## Capillary pull-in of mandrels on a yielding support

### The rigid-support result

Consider a periodic array of long mandrels of width $w$, height $H$ and spacing $s$, drying after a rinse that precedes spacer deposition. The pitch is $p=w+s$ and the line fraction is $f=w/p$. Forces and moments are taken per unit length of line. Four premises define the problem.

1. Each line is a slender Euler–Bernoulli cantilever in plane strain. Its bending stiffness is $D=E'w^3/12$, where $E'=E/(1-\nu^2)$ is formed from Young's modulus $E$ and Poisson's ratio $\nu$. Slopes are small.
2. The liquid has surface tension $\gamma$ and wets the walls completely, with the contact lines held at the top edges. Each gap has a uniform pressure set by its own meniscus: by the Young–Laplace law, a gap of top opening $g$ lies $2\gamma/g$ below ambient. These pressures are the load on the lines.
3. The lines deflect in pairs, their tips moving alternately by $+\delta$ and $-\delta$.
4. The support is rigid, so the foot of a line does not rotate.

The fourth premise is the one to be dropped.

The openings alternate between $s-2\delta$ and $s+2\delta$, so each line is pushed toward its narrower gap by the net pressure

$$q=\frac{2\gamma}{s-2\delta}-\frac{2\gamma}{s+2\delta}=\frac{8\gamma\delta}{s^2-4\delta^2}. \tag{1}$$

Write the elastic response as $\delta=Cq$, which defines the tip compliance $C$. The upright state is stable while $8\gamma C<s^2$. For $8\gamma C>s^2$, Eq. (1) gives $Cq>\delta$ at every deflection between zero and $s/2$, and the lines pull in until they touch. The threshold is

$$8\gamma C=s^2. \tag{2}$$

The deflection $y$ at height $z$ obeys $Dy''=q(H-z)^2/2$. Two integrations with $y(0)=0$ and a foot rotation $y'(0)=\varphi$ give

$$\delta=\frac{qH^4}{8D}+\varphi H. \tag{3}$$

Premise 4 enters here, as $\varphi=0$. Then $C=3H^4/(2E'w^3)$, and Eq. (2) yields the pull-in height

$$H_0=\left(\frac{E'w^3s^2}{12\gamma}\right)^{1/4}=\left(\frac{E'p^5}{12\gamma}\right)^{1/4}f^{3/4}(1-f)^{1/2}. \tag{4}$$

At fixed pitch $H_0$ is largest where $3/f=2/(1-f)$, that is, at $w=3p/5$. At fixed $f$ the height scales as $p^{5/4}$ and the aspect ratio $H_0/w$ as $p^{1/4}$.

### Rotation of the foot

Replace the rigid support by a homogeneous, isotropic elastic half-space with plane-strain modulus $E_s'=E_s/(1-\nu_s^2)$. Let $x$ run along its surface, across the lines, with the origin under the centre of a line that leans toward $+x$. This line transmits the moment $M=qH^2/2$ through the linear stress distribution of beam theory,

$$\sigma(x)=\frac{12Mx}{w^3},\qquad |x|<\frac w2, \tag{5}$$

counted positive when it presses on the support. The line centred at $x=np$ transmits the same distribution multiplied by $(-1)^n$.

The peak of $\sigma$ is $3qH^2/w^2$. The mean shear traction on the foot, $qH/w$, is smaller by the factor $w/(3H)$, and the pressure difference $q$ between neighbouring gap floors is smaller by $w^2/(3H^2)$. The suction common to all gaps tilts no line, by symmetry. To leading order in $w/H$ we therefore load the support with $\sigma$ alone.

By Flamant's solution, a normal line force $P$ at the origin displaces the surface inward by $-(2P/\pi E_s')\ln|x|$ plus a constant. The slopes produced by an alternating row of such forces are summed with

$$\sum_{n=-\infty}^{\infty}\frac{(-1)^n}{x-np}=\frac{\pi/p}{\sin(\pi x/p)}=\frac{d}{dx}\ln\left|\tan\frac{\pi x}{2p}\right|.$$

The constant drops out because Eq. (5) carries no net force, and the inward displacement due to the whole array is

$$u(x)=-\frac{2}{\pi E_s'}\int_{-w/2}^{w/2}\sigma(\xi)\,\ln\left|\tan\frac{\pi(x-\xi)}{2p}\right|d\xi .$$

The support stores the energy $\tfrac12\int\sigma u\,dx$ per line, the integral running over one footprint. This energy is quadratic in $M$, so Castigliano's theorem gives $M\varphi=\int\sigma u\,dx$. Put $x=wt$ and $\xi=wt'$. The kernel depends on $r=|t-t'|$, the two signs of $t-t'$ contribute equally, and

$$\int_{r-1/2}^{1/2}t\,(t-r)\,dt=\frac{1-3r+2r^3}{12}.$$

The double integral thus reduces to a single one:

$$\varphi=\frac{c(f)\,M}{E_s'w^2},\qquad c(f)=-\frac{48}{\pi}\int_0^1(1-3r+2r^3)\,\ln\tan\frac{\pi fr}{2}\,dr. \tag{6}$$

The polynomial integrates to zero, so the limit $f\to0$ is finite and gives $c=18/\pi$ for an isolated line. At $f=3/5$ the integral gives $c=$ 6.16. The oppositely leaning neighbours thus raise the rotation by 7.6 %.

### The first correction

Inserting Eq. (6) in Eq. (3) gives

$$C=\frac{3H^4}{2E'w^3}\left(1+\frac{\ell}{H}\right),\qquad \ell=\frac{c(f)}{3}\,\frac{E'}{E_s'}\,w. \tag{7}$$

The threshold (2) becomes an equation for the corrected pull-in height $H_c$:

$$H_c^4+\ell H_c^3=H_0^4. \tag{8}$$

Its positive root lies below $H_0$. Define $\varepsilon=\ell/H_0$ and take $\varepsilon\ll1$. To first order,

$$H_c=H_0\left(1-\frac{\varepsilon}{4}\right)=H_0-\frac{\ell}{4}. \tag{9}$$

At this order the line pulls in as if it were rigidly clamped a depth $\ell/4$ below the surface. The lost height is independent of the surface tension, and the relative loss is proportional to the modulus ratio $E'/E_s'$ divided by the aspect ratio.

**Optimum line fraction.** Because $\ell$ depends on $f$, the maximum moves. To first order, $\ln H_c=\ln H_0-\varepsilon/4$. At $f=3/5$ the first derivative of $\ln H_0$ with respect to $f$ vanishes and the second is $-125/24$. At the same point $d\varepsilon/df=\tfrac53 m\varepsilon_0$, where $\varepsilon_0$ is the value of $\varepsilon$ there and

$$m=\frac{d\ln\ell}{d\ln f}=1-\frac{48}{\pi c}\int_0^1(1-3r+2r^3)\,\frac{\pi fr}{\sin\pi fr}\,dr.$$

At $f=3/5$ this gives $m=$ 1.16. A shift $\Delta f$ restores stationarity when $-\tfrac{125}{24}\Delta f-\tfrac{5}{12}m\varepsilon_0=0$, so the optimum lies at

$$f^*=\frac35-\frac{2}{25}\,m\,\varepsilon_0. \tag{10}$$

The optimum line is narrower than on a rigid support. Widening a line stiffens it against bending as $w^3$ but against foot rotation as $w^2/c$, so less is gained by giving up space. The relative height recovered by moving from $3/5$ to $f^*$ is $\tfrac{125}{48}(\Delta f)^2=m^2\varepsilon_0^2/60$, which is of second order.

**Scaling with pitch.** At fixed $f$, $\ell\propto p$ and $H_0\propto p^{5/4}$, so $\varepsilon\propto p^{-1/4}$. The power law acquires the local exponent

$$\frac{d\ln H_c}{d\ln p}=\frac54+\frac{\varepsilon}{16}, \tag{11}$$

and the exponent of the aspect ratio is $1/4+\varepsilon/16$. The relative correction grows as the pitch shrinks.

### Size for carbon mandrels

Take a pitch of 64 nm. The model carbon has the assumed constants $E=$ 30 GPa and $\nu=$ 0.25. The support is a model oxide with the assumed constants $E_s=$ 70 GPa and $\nu_s=$ 0.2, and the rinse liquid has an assumed surface tension of 0.07 N/m. The results below belong to this model.

At $f=3/5$ the lines are 38.4 nm wide and the spaces 25.6 nm. The modulus ratio is $E'/E_s'=$ 0.439, which gives $\ell=$ 34.6 nm and $\varepsilon_0=$ 0.179.

| Quantity | Rigid support | Elastic support, first order |
|---|---|---|
| Pull-in height at $f=3/5$ (nm) | 193.9 | 185.2 |
| Aspect ratio at $f=3/5$ | 5.05 | 4.82 |
| Optimum line fraction | 0.600 | 0.583 |
| Optimum line width (nm) | 38.4 | 37.3 |
| Pitch exponent of the height | 1.250 | 1.261 |

Solving Eq. (8) numerically, without the expansion in $\varepsilon$, gives a height of 185.8 nm at $f=3/5$ and a maximum at a line fraction of 0.585.

For a line of height $H_0$, the yielding support raises the tip compliance by 18 %. The fourth root in the threshold turns this into a first-order height loss of 4.5 %, or 8.7 nm. Narrowing the mandrel by 1.1 nm to the new optimum recovers 0.07 % of the height, less than a tenth of that loss. In this model a mandrel drawn at $w=3p/5$ therefore remains close to the best attainable height, but one built between $H_c$ and $H_0$ passes the rigid-support criterion and still pulls in.

Can another line fraction win back the height lost to the yielding support? The plot shows the pull-in height against $f$ at a pitch of 64 nm, with the same carbon, oxide and rinse liquid: the root of Eq. (8), closely followed by the first-order result (9), lies below the rigid-support curve throughout. Its maximum moves only from $3/5$ to 0.585 and is so flat that almost none of the loss is recovered.

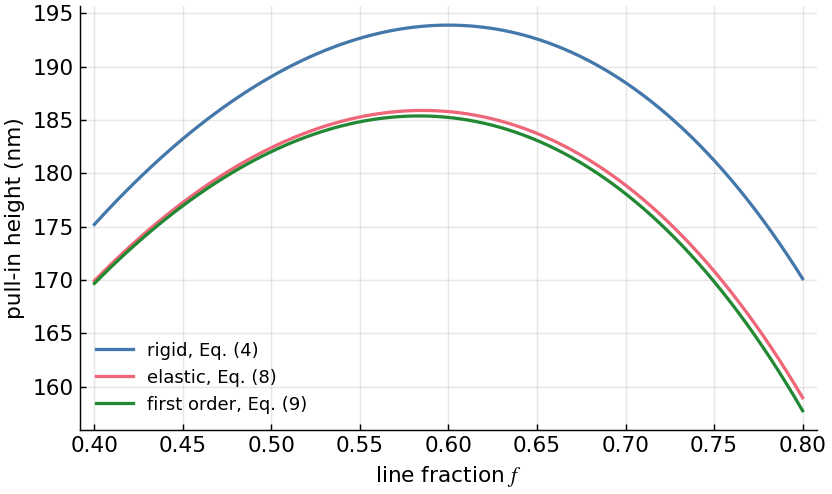

